\section*{Transport length of hydrogen radicals in a tube}

\subsection*{Result}

Atomic hydrogen diffuses through H$_2$ buffer gas along a long circular tube of radius $a$ and is lost at the wall. Its number density $n$ falls along the axial coordinate $z$ as
\begin{equation}
n(z)=n(0)\,e^{-z/L},\qquad L=\sqrt{\frac{2aD}{g\,u}} .
\label{eq:result}
\end{equation}
Here $D$ is the diffusion coefficient of H in the gas, and $g$ is the probability that an H atom striking the wall is lost by recombination. The speed $u$ is the mean thermal speed,
\begin{equation}
u=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},
\label{eq:speed}
\end{equation}
with $m$ the mass of the H atom and $T$ the temperature of gas and wall.

The premises are these:
\begin{itemize}
\item The state is steady and the gas does not flow.
\item H is dilute, $D$ is uniform, and H is neither created nor lost in the gas volume.
\item The mean free path, defined by $D=\lambda u/3$, satisfies $\lambda\ll a$.
\item Wall loss is slow compared with radial diffusion:
\begin{equation}
B\equiv\frac{g\,u\,a}{4D}\ll 1 .
\label{eq:biot}
\end{equation}
\item The density stays bounded as $z\to\infty$, which excludes the growing exponential.
\end{itemize}
Inserting $D=\lambda u/3$ into (\ref{eq:biot}) gives $g=4B\lambda/(3a)$. The conditions $B\ll1$ and $\lambda\ll a$ therefore imply $g\ll1$. In terms of $B$ the result reads $L=a/\sqrt{2B}$, so $B\ll1$ also means $L\gg a$.

\subsection*{Model tube}

An Al$_2$O$_3$-lined delivery tube has a radius of 5 mm and holds H$_2$ at 50 Pa and 300 K. The atomic mass is 1.008 amu, and (\ref{eq:speed}) gives $u=$ 2510 m/s. The diffusion coefficient is modelled as $D=K/p$ with an assumed $K=$ 18 Pa\,m$^2$/s, which gives $D=$ 0.360 m$^2$/s. The recombination probability of the lining is an assumed $g=$ 0.001. The lengths and densities below are results of this model.

The mean free path is 0.430 mm, less than a tenth of the radius, and $B=$ 0.00872. Equation (\ref{eq:result}) gives
\[
L=\text{37.9 mm}.
\]

\subsection*{Wrong attempt}

\textbf{The derivation in this subsection is wrong, and so is its answer.}

H atoms move with mean speed $u$. In a time $dt$ the atoms in a layer of thickness $u\,dt$ next to the wall reach it, so the number of impacts per unit area and time is taken to be
\begin{equation}
\Gamma_{\mathrm w}=n\,u \qquad\text{(wrong)} .
\label{eq:wrongflux}
\end{equation}
A fraction $g$ of these atoms is lost. In a slice of length $dz$, the gain by axial diffusion balances the loss on the wall area $2\pi a\,dz$:
\begin{equation}
\pi a^2 D\,\frac{d^2n}{dz^2}=2\pi a\,g\,n\,u \qquad\text{(wrong)} .
\label{eq:wrongbalance}
\end{equation}
The bounded solution is an exponential with decay length
\begin{equation}
L_{\mathrm w}=\sqrt{\frac{aD}{2g\,u}} \qquad\text{(wrong)} .
\label{eq:wrongL}
\end{equation}
For the model tube this gives 18.9 mm.

\subsection*{Symptom}

The answer can be tested by reading the wall impacts back from it. Let $\Gamma$ be the number of impacts per unit area and time. For a density that decays over any length $\ell_{\mathrm d}$, the slice balance $\pi a^2D\,n/\ell_{\mathrm d}^2=2\pi a\,g\,\Gamma$ requires
\begin{equation}
\Gamma=\frac{aD}{2g\,\ell_{\mathrm d}^{2}}\,n .
\label{eq:readback}
\end{equation}
Putting $\ell_{\mathrm d}=L_{\mathrm w}$ gives $\Gamma=n\,u$.

This rate is too large for an isotropic gas. Let $f(\mathbf v)$ be the velocity distribution, normalised to $n$, and let $v_r$ be the velocity component towards the wall. Since $v_r\le v$, and since half of the atoms have $v_r>0$,
\begin{equation}
\Gamma=\int_{v_r>0} v_r f\,d^3v\;\le\;\int_{v_r>0} v f\,d^3v=\frac{n\,u}{2} .
\label{eq:bound}
\end{equation}
The wrong answer demands twice this upper bound.

\subsection*{Faulty line}

The fault is in (\ref{eq:wrongflux}). It lets every atom in the layer move towards the wall, and it gives each one the full speed $u$ along the normal. Half of the atoms move away from the wall. For the other half, the mean of $\cos\theta$ over the hemisphere is $1/2$, where $\theta$ is the angle between velocity and wall normal. The two halves multiply to the missing factor $1/4$. The balance (\ref{eq:wrongbalance}) has the right geometry and inherits the wrong flux.

\subsection*{Mended derivation}

\paragraph{Wall flux.} For an isotropic distribution, the directions are spread evenly over the solid angle $4\pi$. The impact rate is
\begin{equation}
\Gamma_0=\frac{n\,u}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac{n\,u}{4} .
\label{eq:flux}
\end{equation}

A net flux $J$ towards the wall adds a part to $f$ that is odd in $\mathbf v$. The product of $v_r$ and this odd part is even, so the two hemispheres contribute equally to $J$, and the impact rate becomes $n\,u/4+J/2$. The net flux is the lost fraction of the impacts:
\begin{equation}
J=g\left(\frac{n\,u}{4}+\frac{J}{2}\right)
\quad\Longrightarrow\quad
J=\frac{g}{1-g/2}\,\frac{n\,u}{4} .
\label{eq:netflux}
\end{equation}
To leading order in $g$ this is $J=g\,n\,u/4$. Keeping the denominator would multiply $L$ by $\sqrt{1-g/2}$, which equals 0.99975 in the model tube.

\paragraph{Balance.} When the density is uniform over the cross-section, the slice balance with the mended flux is
\begin{equation}
\pi a^2D\,\frac{d^2n}{dz^2}=2\pi a\,\frac{g\,n\,u}{4}
\quad\Longrightarrow\quad
\frac{d^2n}{dz^2}=\frac{g\,u}{2aD}\,n .
\label{eq:balance}
\end{equation}
The bounded solution is $n(0)\,e^{-z/L}$ with $1/L^2=g\,u/(2aD)$, which is (\ref{eq:result}).

\paragraph{Uniformity over the cross-section.} The radial profile follows from the diffusion equation with the wall condition $J=g\,n\,u/4$:
\begin{equation}
\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0,
\qquad
-D\left.\frac{\partial n}{\partial r}\right|_{r=a}=\frac{g\,u}{4}\,n(a,z) .
\label{eq:bvp}
\end{equation}
A solution that is regular on the axis and decays along $z$ is
\begin{equation}
n(r,z)=n_0\,J_0\!\left(\frac{xr}{a}\right)e^{-xz/a},
\qquad
\frac{x\,J_1(x)}{J_0(x)}=B ,
\label{eq:mode}
\end{equation}
where $J_0$ and $J_1$ are Bessel functions and $n_0$ is the density on the axis at $z=0$. The derivative of $xJ_1/J_0$ is $x(1+J_1^2/J_0^2)$. The left side of the root condition therefore rises steadily from zero to infinity between $x=0$ and the first zero of $J_0$, and it takes the value $B$ once there. This root gives the slowest decay. With the matching inlet profile $n_0J_0(xr/a)$, the density follows this mode along the whole tube.

For small $x$ the root condition expands to
\begin{equation}
B=\frac{x^2}{2}+\frac{x^4}{16}+O(x^6)
\quad\Longrightarrow\quad
x^2=2B\left(1-\frac B4+O(B^2)\right) .
\label{eq:series}
\end{equation}
The decay length of the mode is then
\begin{equation}
\frac ax=\frac{a}{\sqrt{2B}}\left(1+\frac B8+O(B^2)\right)
=\sqrt{\frac{2aD}{g\,u}}\left(1+\frac B8+O(B^2)\right) .
\label{eq:correction}
\end{equation}
Its leading term is (\ref{eq:result}). The ratio of wall density to axis density is $J_0(x)=1-B/2+O(B^2)$, so the profile becomes flat as $B\to0$, as the slice balance assumed.

In the model tube, the numerical root of (\ref{eq:mode}) gives a decay length of 37.91 mm, against 37.87 mm from (\ref{eq:result}). The wall density is 0.9957 times the axis density.

\paragraph{Check by the total loss.} All atoms that enter at $z=0$ must be lost on the wall:
\begin{equation}
\pi a^2\,\frac{D\,n(0)}{L}
=\int_0^\infty 2\pi a\,\frac{g\,u}{4}\,n(0)\,e^{-z/L}\,dz
=\frac{\pi a\,g\,u\,L}{2}\,n(0) .
\label{eq:total}
\end{equation}
Solving for $L$ returns (\ref{eq:result}). Inserting $L$ into (\ref{eq:readback}) gives $\Gamma=n\,u/4$, which respects the bound (\ref{eq:bound}).

\subsection*{Size of the error}

Dividing (\ref{eq:wrongL}) by (\ref{eq:result}) gives
\begin{equation}
\frac{L_{\mathrm w}}{L}=\frac12 .
\label{eq:ratio}
\end{equation}
The omitted quarter halves the transport length for every choice of $a$, $D$, $g$ and $u$. At a distance $z$ from the inlet, the predicted density ratio becomes
\begin{equation}
e^{-z/L_{\mathrm w}}=e^{-2z/L}=\left(e^{-z/L}\right)^2 ,
\label{eq:square}
\end{equation}
so the wrong transmission is the square of the mended one. The inlet flux per unit density, $D/L$, is doubled.

Both densities fall as straight lines on the logarithmic scale, the wrong one twice as steeply, so the gap between them widens with distance from the inlet. The lines show $n(z)/n(0)$ for the model tube, with $a=$ 5 mm, $D=$ 0.360 m$^2$/s, $T=$ 300 K and $g=$ 0.001 held fixed. They cross the level $1/e$ at the decay lengths, $L=$ 37.9 mm for the mended result and $L_{\mathrm w}=$ 18.9 mm for the wrong one.

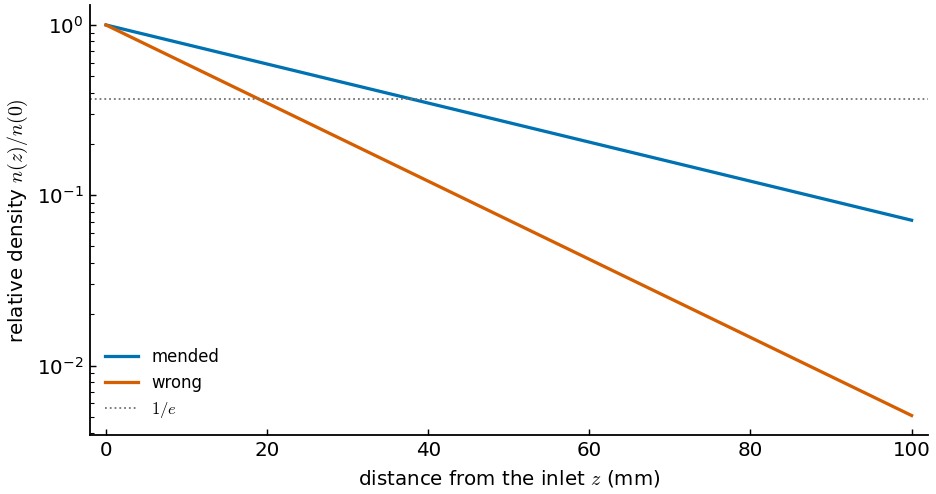

The table compares the two results for the model tube at a point $z=$ 100 mm from the inlet.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended & Wrong \\
\hline
Decay length (mm) & 37.9 & 18.9 \\
$n(z)/n(0)$ & 0.0713 & 0.00509 \\
Inlet flux per density (m/s) & 9.51 & 19.0 \\
\hline
\end{tabular}
\end{center}

The slip understates the decay length by 18.9 mm. It understates the radical density at the chosen point by a factor of 14.0.

The same slip distorts a recombination probability derived from a decay length. Solving (\ref{eq:result}) for $g$ gives $g=2aD/(uL^2)$, whereas (\ref{eq:wrongL}) would give $aD/(2uL^2)$, a quarter of that value. For a decay length of 37.9 mm in the model tube, the wrong relation returns 2.50 × 10⁻⁴ in place of 0.001.